# How much does setting m = 1 cost in the Dissado–Hill susceptibility?

**Question.** I describe the relaxation loss of a model gate-oxide film with the Dissado–Hill cluster response

$$f(t)\propto t^{-n}e^{-\omega_p t}\,{}_1F_1(1-m;\,2-n;\,\omega_p t).$$

My parameters are assumed, not measured: $n=$ 0.4, $m=$ 0.95 and $\omega_p/2\pi=$ 1000 Hz. Since $m$ is near 1, I would like to set $m=1$ and use the Cole–Davidson formula. Where exactly does that assumption enter, and how wrong is my loss at 10 Hz, at the peak and at 100000 Hz?

---

**Answer.** Setting $m=1$ removes the slow power-law tail of the response. With your parameters, the loss then needs a first-order correction of −1.53 % at the Cole–Davidson peak and 24.4 % at 10 Hz. The low-frequency correction grows as $(1-m)\ln(\omega_p/\omega)$.

I use $\chi(\omega)=\int_0^\infty f(t)e^{-i\omega t}dt=\chi'-i\chi''$, with $0<n<1$, $0<m\le1$ and $\omega>0$. The comparison keeps $n$, $\omega_p$ and the static value $\chi_0=\chi(0)$ fixed. Write

$$x=\frac{\omega}{\omega_p},\qquad z=\frac1{1+ix},\qquad \beta=1-n,\qquad \delta=1-m .$$

## Where the assumption enters

For $\delta=0$ the confluent function equals 1, and the response is $t^{-n}e^{-\omega_pt}$. For $\delta>0$ its large-argument form is

$${}_1F_1(\delta;1+\beta;y)\simeq\frac{\Gamma(1+\beta)}{\Gamma(\delta)}\,e^{y}\,y^{\delta-1-\beta}.$$

The growing exponential cancels $e^{-\omega_pt}$, leaving $f\propto t^{-1-m}$ at long times. This is the tail that $m=1$ discards.

To see the effect on the spectrum, expand ${}_1F_1$ in powers of $\omega_pt$ and transform each term with

$$\int_0^\infty t^{k+\beta-1}e^{-(\omega_p+i\omega)t}dt=\frac{\Gamma(k+\beta)}{(\omega_p+i\omega)^{k+\beta}} .$$

The sum is proportional to $z^\beta\,{}_2F_1(\beta,\delta;1+\beta;z)$. Because $(\beta)_k/(1+\beta)_k=\beta/(k+\beta)=\int_0^1v^{k/\beta}dv$, the binomial series gives

$${}_2F_1(\beta,\delta;1+\beta;z)=J(z)=\int_0^1\left(1-z\,v^{1/\beta}\right)^{-\delta}dv .$$

Normalising at $x=0$, where $z=1$,

$$\boxed{\frac{\chi}{\chi_0}=(1+ix)^{-\beta}\,\frac{J(z)}{J(1)}},\qquad J(1)=\frac{\Gamma(1+\beta)\,\Gamma(m)}{\Gamma(\beta+m)} .$$

The value of $J(1)$ is a beta integral. Setting $m=1$ makes $J=1$ and leaves the Cole–Davidson form $(1+ix)^{-(1-n)}$.

## The first correction

At fixed $x>0$, expand in $\delta$:

$$J(z)=1+\delta S(z)+O(\delta^2),\qquad S(z)=-\int_0^1\ln\left(1-z\,v^{1/\beta}\right)dv .$$

Differentiating $\ln J(1)$ at $\delta=0$ gives $S(1)=H_\beta=\psi(1+\beta)+\gamma$, where $\psi$ is the digamma function and $\gamma$ is Euler's constant. Therefore

$$\frac{\chi}{\chi_0}=(1+ix)^{-\beta}\left\{1+\delta\,[S(z)-H_\beta]\right\}+O(\delta^2).$$

For the loss, put $\varphi=\arctan x$ and $w=v^{1/\beta}$. Since $1-zw=(1-w+ix)/(1+ix)$, we have $S=P-iQ$ with

$$P=\frac12\int_0^1\ln\frac{1+x^2}{(1-w)^2+x^2}\,dv,$$

$$Q=\int_0^1\left[\arctan\frac1x-\arctan\frac{1-w}{x}\right]dv .$$

The Cole–Davidson loss is $\chi''_{CD}/\chi_0=\cos^\beta\!\varphi\,\sin\beta\varphi$. Taking minus the imaginary part of the corrected expression and dividing by this loss gives

$$\boxed{\frac{\chi''}{\chi''_{CD}}=1+\delta\left[P-H_\beta+Q\cot(\beta\varphi)\right]+O(\delta^2)}$$

## The two ends of the spectrum

**High frequency.** As $x\to\infty$, $z\to0$ and $J(z)\to1$. Then $\chi/\chi_0\simeq(ix)^{n-1}/J(1)$. Both parts fall as $\omega^{n-1}$, with $\chi''/\chi'=\cot(n\pi/2)$ whatever the value of $m$. Setting $m=1$ replaces the factor $1/J(1)\simeq1-\delta H_\beta$ by 1, and so raises their common amplitude by the relative amount $\delta H_\beta$ to first order.

**Low frequency.** Substituting $u=z\,v^{1/\beta}$ in $J(z)$ gives

$$1-\frac{\chi}{\chi_0}=\frac{\beta}{J(1)}\int_z^1u^{\beta-1}(1-u)^{m-1}du\simeq\frac{\beta\,(ix)^m}{m\,J(1)} ,$$

because $u\to1$ throughout the integration range and $1-z\simeq ix$. Hence

$$\frac{\chi''}{\chi_0}\simeq\frac{\beta\sin(m\pi/2)}{m\,J(1)}\,x^m .$$

Cole–Davidson has $\beta x$ here. Expanding the ratio to first order in $\delta$,

$$\frac{\chi''}{\chi''_{CD}}\simeq1+\delta\left[1-H_\beta+\ln\frac1x\right].$$

The logarithm is the start of $x^{-\delta}=e^{\delta\ln(1/x)}$. A small $\delta$ is therefore not enough for a small correction: $\delta\ln(1/x)$ must be small too.

## Your film

The Cole–Davidson loss peaks where $\cos[(1+\beta)\varphi]=0$, so

$$x_{\rm peak}=\tan\frac{\pi}{2(1+\beta)} .$$

This is 1500 Hz for your parameters. The table compares the first correction with the change obtained from the full $J(z)/J(1)$.

| Frequency (Hz) | $x$ | $\chi''_{CD}/\chi_0$ | First correction (%) | Full change (%) |
|---:|---:|---:|---:|---:|
| 10 | 0.0100 | 0.00600 | 24.4 | 27.3 |
| 100 | 0.100 | 0.0596 | 12.4 | 12.9 |
| 1500 (peak) | 1.50 | 0.390 | −1.53 | −1.63 |
| 100000 | 100 | 0.0508 | −3.50 | −3.54 |

Percentages are relative to the Cole–Davidson loss in the same row. A positive entry means that $m=1$ gives too little loss.

The peak row also gives the first-order change in the height of the maximum: the Cole–Davidson curve is stationary there, so the shift of the peak position affects the height at second order.

The correction changes sign between 100 Hz and the peak. At 10 Hz the full change exceeds the first correction. The next term of $x^{-\delta}$, namely $\frac12\delta^2\ln^2(1/x)$, adds 2.65 percentage points in that direction.

The plot below shows the full change and the first correction against frequency, with $n=$ 0.4, $m=$ 0.95 and $\omega_p/2\pi=$ 1000 Hz held fixed. The two curves nearly coincide at the peak and above it, but separate towards low frequency, where the full change rises faster.

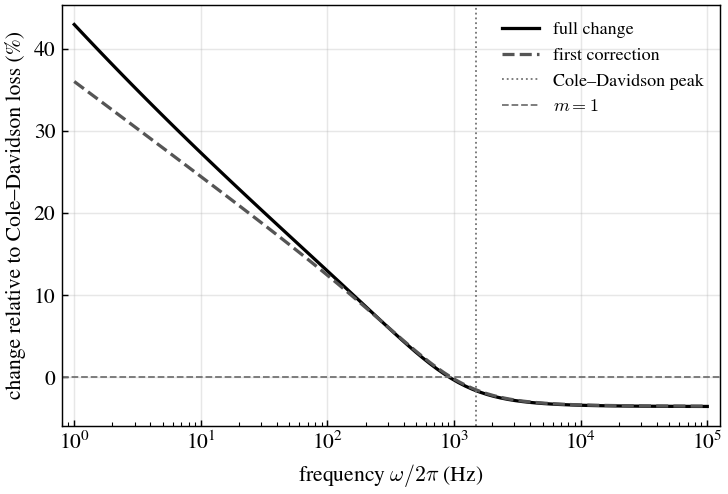

So for this model film, $m=1$ costs 1.63 % of the Cole–Davidson loss at the peak and 3.54 % at 100000 Hz, but 27.3 % at 10 Hz. For the low-frequency side, keep $J(z)/J(1)$.